Thickness loss of a laterally constrained curing film

Problem

I take a silicon-containing acrylate as a model imprint resist on a silicon wafer. The liquid film has uniform thickness h₀ = 60 nm and covers the wafer. Its volumetric cure shrinkage is s = 7 percent, meaning that a free piece of volume V would end at V(1 − s). The cured film is given an assumed Poisson's ratio ν = 0.4 and an assumed Young's modulus E = 1 GPa.

I want:
(a) the fraction of thickness lost and the final thickness;
(b) the in-plane stress;
(c) the liquid thickness that cures to a target of 60 nm;
(d) Poisson's ratio of a second model resist with the same s and h₀, whose cured thickness is given as 56.4 nm;
(e) a test of the rigid-wafer premise, for a (001) silicon wafer of thickness t = 0.775 mm.

Premises and signs

The film is isotropic and linearly elastic during the whole shrinkage, with 0 ≤ ν < 1/2. It is bonded to a rigid wafer, so no point moves sideways. The top surface is free to move vertically and carries no traction. I count tensile stress and extension as positive, with x and y in the plane and z along the normal. All strains are kept to first order in s.

Solution

Step 1: free shrinkage. A free cube whose edges shorten by the fraction e₀ obeys (1 − e₀)³ = 1 − s. To first order this gives

e₀ = s/3 = 2.33 percent.

The cube root without expansion gives 2.39 percent, which shows the size of the step I make here.

Step 2: the constraint. Total strain is the sum of the free shrinkage strain and the elastic strain e:

ε_xx = −s/3 + e_xx
ε_yy = −s/3 + e_yy
ε_zz = −s/3 + e_zz

The bond sets ε_xx = ε_yy = 0. The elastic strain in the plane is therefore e_xx = e_yy = +s/3: the film is stretched relative to the size it would like to have.

Step 3: the stress. The free top surface and vertical force balance give σ_zz = 0 throughout the film. By symmetry σ_xx = σ_yy = σ. Hooke's law then reads

e_xx = (σ − νσ)/E = s/3,

and hence

σ = E s / [3(1 − ν)].

Step 4: the thickness. The two in-plane tensions also contract the film along z:

e_zz = −2νσ/E = −2νs / [3(1 − ν)].

I add the free shrinkage:

ε_zz = −(s/3) [1 + 2ν/(1 − ν)] = −(s/3)(1 + ν)/(1 − ν).

The lost fraction f = −ε_zz is

f = (s/3)(1 + ν)/(1 − ν).

E has cancelled. If E grows during cure while ν stays fixed, and each small increment of shrinkage obeys the same linear law with the current E, the increments of f add up to the same result.

Step 5: limits and volume balance. At ν = 0 the film loses s/3, since in-plane tension then causes no vertical contraction. The derivative df/dν = 2s/[3(1 − ν)²] is positive, so f rises with ν. As ν → 1/2, the factor (1 + ν)/(1 − ν) tends to 3 and f tends to s.

The volume balance explains this second limit. With the area fixed, the film's fractional volume loss equals f. The difference from the free loss must be elastic dilation:

s − f = 2s(1 − 2ν) / [3(1 − ν)].

In terms of the stress, this dilation is e_xx + e_yy + e_zz = 2σ(1 − 2ν)/E. It vanishes as ν → 1/2 at fixed E, so the whole volumetric shrinkage must then appear in the thickness. The stress stays finite and tends to 2Es/3.

The lost fraction f climbs ever more steeply from s/3 at ν = 0 toward s as ν → 1/2, and its gap to the upper line, the elastic dilation s − f, closes. The curve shows f against Poisson's ratio at a fixed volumetric shrinkage s = 7 percent.

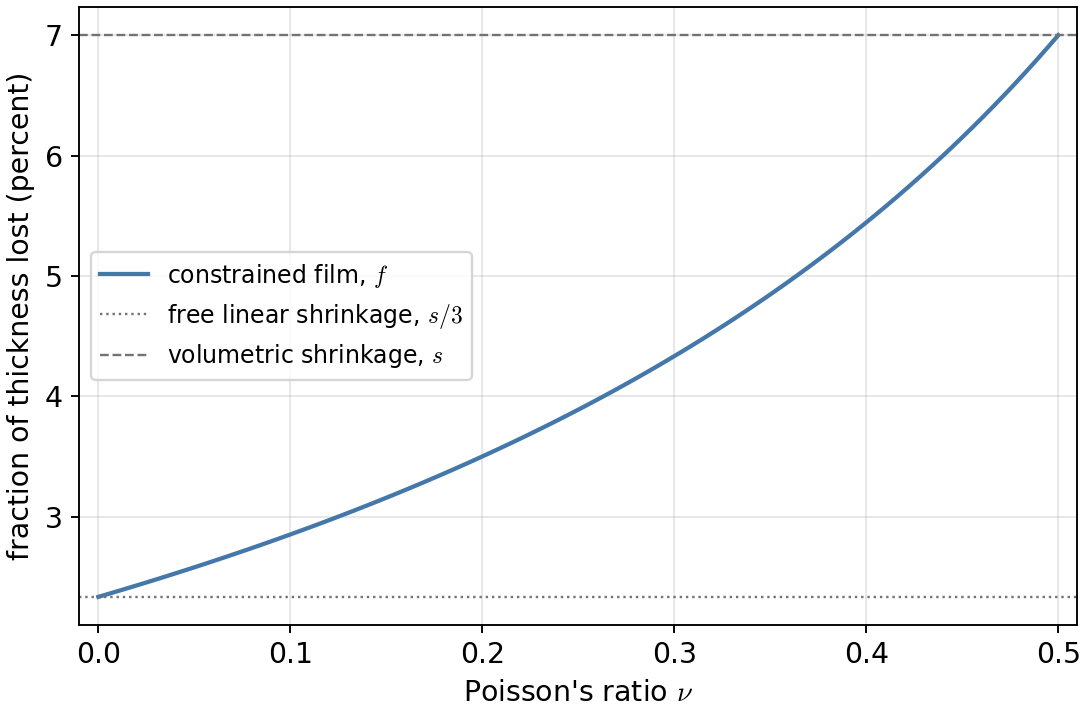

(a) Final thickness

f = (7 percent / 3) × (1 + 0.4)/(1 − 0.4) = 5.44 percent

Loss: f h₀ = 3.27 nm
Final thickness: h₀(1 − f) = 56.73 nm

Using s/3 as the thickness loss would give 1.40 nm, and using the full s would give 4.20 nm. My result lies between these two limits.

(b) In-plane stress

σ = 1 GPa × (7 percent / 3)/(1 − 0.4) = 38.9 MPa

The sign is positive, so the film is in tension. This value uses a constant E during the whole shrinkage, unlike the thickness result.

(c) Liquid thickness for the target

The target is the thickness after cure, so I divide by the remaining fraction:

h_liquid = 60 nm / (1 − f) = 63.45 nm.

The allowance above the target is 3.45 nm. It exceeds the loss in (a) because the same fraction now acts on a thicker liquid film.

(d) Poisson's ratio from a thickness reading

For the second resist the lost fraction is

f₂ = (60 nm − 56.4 nm)/(60 nm) = 6 percent.

With r = f₂/s = 0.857, the thickness formula becomes 3r(1 − ν₂) = 1 + ν₂. Solving for ν₂,

ν₂ = (3r − 1)/(3r + 1) = 0.440.

A solution with 0 ≤ ν₂ < 1/2 requires 1/3 ≤ r < 1, which this reading satisfies.

(e) Is the wafer rigid enough?

I now let the wafer deform freely under the film. The film pulls on the wafer face with a force per unit width

N = σh₀ = 2.33 N/m.

The ratio h₀/t is 7.74 × 10⁻⁵, so I place this force at the wafer face.

For equal in-plane strains ε_w in a (001) cubic wafer with zero normal stress, the normal strain is −2C₁₂ε_w/C₁₁. The in-plane stress is then Mε_w, with

M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

The compiled values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) give M = 180 GPa.

Let ζ be the height above the wafer's midplane and write the wafer strain as a + bζ. Force balance gives Mta = −N. Moment balance about the midplane gives Mt³b/12 = −Nt/2. Hence a = −N/(Mt) and b = −6N/(Mt²). At the bonded face, ζ = t/2, the strain is

ε_face = −4N/(Mt) = −6.68 × 10⁻⁸.

Its magnitude divided by the imposed film strain s/3 is 2.86 × 10⁻⁶, below one part in ten thousand. Setting the in-plane strain to zero in Step 2 is therefore justified for this model film and wafer.

Result

The 60 nm liquid film cures to 56.73 nm, a loss of 5.44 percent, and carries a tensile stress of 38.9 MPa. To finish at 60 nm, it must start at 63.45 nm. The second resist has ν₂ = 0.440.